## Problem

A wafer map has $N\ge 4$ die sites, of which $n$ fail. Some pairs of sites are neighbours, and each such pair is called a join. Let $X$ be the number of joins whose two dies both fail. Find the mean and variance of $X$ when the failing dies lie at random, and use them to judge a map of large image-sensor dies.

## Premises and notation

1. The number $n$ is fixed, with $0\le n\le N$, and every set of $n$ sites is equally likely to be the set of failing dies.
2. A join is an unordered pair of two different sites, and each neighbouring pair is listed once. The list of joins is fixed before the failures are seen.
3. $J$ is the number of joins. $Q$ is the number of unordered pairs of different joins that share a die.
4. For $k=2,3,4$,
$$p_k=\frac{n(n-1)\cdots(n-k+1)}{N(N-1)\cdots(N-k+1)} .$$

## Step 1: probability that $k$ chosen dies all fail

Choose $k$ different sites. By premise 1, the probability that all of them fail is the number of failing sets that contain them, divided by the number of all failing sets. If $n\ge k$, a set that contains them is completed by choosing $n-k$ further sites from the other $N-k$. Hence
$$P(\text{all } k \text{ fail})=\frac{\binom{N-k}{n-k}}{\binom{N}{n}}
=\frac{(N-k)!}{(n-k)!\,(N-n)!}\cdot\frac{n!\,(N-n)!}{N!}
=\frac{n!/(n-k)!}{N!/(N-k)!}=p_k .$$

If $n<k$, the probability is zero. The numerator of $p_k$ then contains the factor $n-n=0$, so the formula still holds. The result depends on how many different dies are named, and not on where they lie.

## Step 2: the mean

Number the joins $a=1,\dots,J$. Let $I_a=1$ if both dies of join $a$ fail, and $I_a=0$ otherwise. Then
$$X=\sum_{a=1}^{J} I_a .$$

A join contains two different dies, so $E[I_a]=p_2$ by Step 1. Expectation is linear, whether or not the indicators are independent, so
$$E[X]=J\,p_2 .$$

## Step 3: sorting the pairs of joins

Squaring the sum gives
$$X^2=\sum_{a=1}^{J}\sum_{b=1}^{J} I_aI_b .$$

The product $I_aI_b$ equals 1 exactly when every die belonging to join $a$ or join $b$ fails. Its expectation is therefore $p_k$, where $k$ is the number of different dies in the two joins together. The $J^2$ ordered pairs $(a,b)$ fall into three classes.

| Class | Different dies | Ordered pairs | $E[I_aI_b]$ |
|---|---|---|---|
| $a=b$ | two | $J$ | $p_2$ |
| $a\ne b$, one die shared | three | $2Q$ | $p_3$ |
| $a\ne b$, no die shared | four | $J(J-1)-2Q$ | $p_4$ |

The classes are complete: two different joins cannot share both dies, because by premise 2 they would then be the same join. The factor of two in the second row arises because $Q$ counts unordered pairs, while the double sum contains both $(a,b)$ and $(b,a)$. The third row is what remains of the $J(J-1)$ ordered pairs with $a\ne b$.

## Step 4: the variance

Adding the three classes gives
$$E[X^2]=J\,p_2+2Q\,p_3+\bigl(J(J-1)-2Q\bigr)p_4 .$$

Since $\operatorname{Var}X=E[X^2]-(E[X])^2$,
$$\boxed{\operatorname{Var}X=J\,p_2+2Q\,p_3+\bigl(J(J-1)-2Q\bigr)p_4-(J\,p_2)^2 }$$

The class sizes add up to $J^2$, so $(Jp_2)^2$ can be distributed over them:
$$\operatorname{Var}X=J(p_2-p_2^2)+2Q(p_3-p_2^2)+\bigl(J(J-1)-2Q\bigr)(p_4-p_2^2).$$

The last bracket is the covariance of two joins without a common die. For $2\le n<N$ it is negative. To see this when $n\ge3$, use
$$\frac{n-2}{N-2}<\frac nN,\qquad \frac{n-3}{N-3}<\frac{n-1}{N-1}.$$
Each inequality follows by cross-multiplication from $n<N$. Multiplying them gives $p_4/p_2<p_2$. When $n=2$, $p_4=0<p_2^2$. Thus fixing $n$ makes even separated joins dependent, and $p_4$ may not be replaced by $p_2^2$.

## Step 5: obtaining $J$ and $Q$ from a map

Let $d_i$ be the number of neighbours of die $i$. Each join has two ends, so
$$J=\frac{1}{2}\sum_{i=1}^{N}d_i .$$

At die $i$ there are $d_i(d_i-1)/2$ unordered pairs of joins that meet there. Two different joins that meet do so at a single die, so summing over dies counts each pair once:
$$Q=\sum_{i=1}^{N}\frac{d_i(d_i-1)}2 .$$

## Step 6: check by direct counting

Let $n=N-1$, so that one die passes. If this is die $i$, the $d_i$ joins at it are lost and $X=J-d_i$. Each die is the passing one with probability $1/N$. Step 5 gives $J=\frac{1}{2}\sum d_i$ and $\sum d_i^2=2(J+Q)$, so
$$E[X^2]=\frac1N\sum_{i=1}^{N}(J-d_i)^2=\frac{(N-4)J^2+2(J+Q)}{N}.$$

In the general formula, $n=N-1$ gives $p_k=(N-k)/N$, and therefore
$$E[X^2]=\frac{J(N-2)+2Q(N-3)+(J^2-J-2Q)(N-4)}{N}
=\frac{(N-4)J^2+2(J+Q)}{N}.$$

The two counts agree.

## Numerical illustration: an image-sensor wafer

**Map.** Take a model wafer with large square image-sensor dies on a square lattice. Lengths are in die pitches, and the wafer centre is a corner common to four dies. The coordinates $x$ and $y$ of each die centre are then odd multiples of one half. A die is kept if its centre lies at most five pitches from the wafer centre. Neighbours are dies that share an edge.

The upper half of the map has five rows, listed from the top:

| Row | $y$ | Dies | With two neighbours | With three | With four |
|---|---|---|---|---|---|
| 1 | 4.5 | 4 | 2 | 2 | 0 |
| 2 | 3.5 | 8 | 2 | 2 | 4 |
| 3 | 2.5 | 8 | 0 | 2 | 6 |
| 4 | 1.5 | 10 | 2 | 0 | 8 |
| 5 | 0.5 | 10 | 0 | 2 | 8 |

The entries follow from the missing neighbours. The two end dies of each row lack one side neighbour. All dies of row 1 lack an upper neighbour, as do the two outermost dies on each side of row 2 and the end dies of row 4. Every die in this half has a lower neighbour.

The lower half is the mirror image. The whole map therefore has 12 dies with two neighbours, 16 with three and 52 with four. This gives

- $N$ = 80 dies;
- $J$ = 140 joins, from half the sum of the neighbour counts;
- $Q$ = 372 pairs of joins sharing a die, since a die with $d$ neighbours contributes $d(d-1)/2$ pairs.

**Data.** In this exercise $n$ = 12 dies fail, and 10 fail-fail joins are counted. The significance level, fixed before counting, is 0.05.

**Moments under random placement.** The probabilities are

- $p_2$ = 0.02089
- $p_3$ = 0.002678
- $p_4$ = 3.130 × 10⁻⁴

The mean is $E[X]=Jp_2$ = 2.924. The parts of the variance are

| Term | Value |
|---|---|
| $Jp_2$ | 2.924 |
| $2Qp_3$ | 1.992 |
| $(J(J-1)-2Q)p_4$ | 5.858 |
| $-(Jp_2)^2$ | −8.550 |
| $\operatorname{Var}X$ | 2.224 |

The standard deviation is 1.49 joins, so the observed count lies 4.74 standard deviations above the mean.

The variance of $X$ is plotted against $n$ for this map, with $N$ = 80, $J$ = 140 and $Q$ = 372 held fixed, once from the full formula and once with $p_4$ replaced by $p_2^2$. The replacement overstates the variance, and the gap widens as $n$ grows over the range shown. At $n$ = 12 it would give 4.53 instead of 2.22.

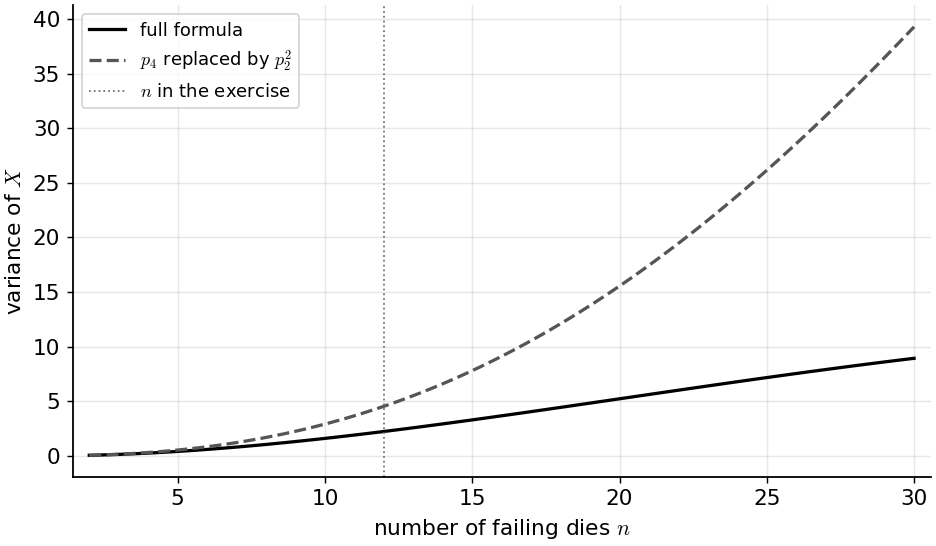

**Decision.** No normal distribution need be assumed. Cantelli's inequality states that, for a variable with finite variance and any $t>0$,
$$P(X-E[X]\ge t)\le\frac{\operatorname{Var}X}{\operatorname{Var}X+t^2}.$$

The observed count exceeds the mean, so $t$ may be set to their difference, 7.08. The probability of at least 10 fail-fail joins under random placement is then at most 0.0425. This is below the chosen level, so the hypothesis that every set of 12 failing sites is equally likely is rejected in favour of an excess of neighbouring failures.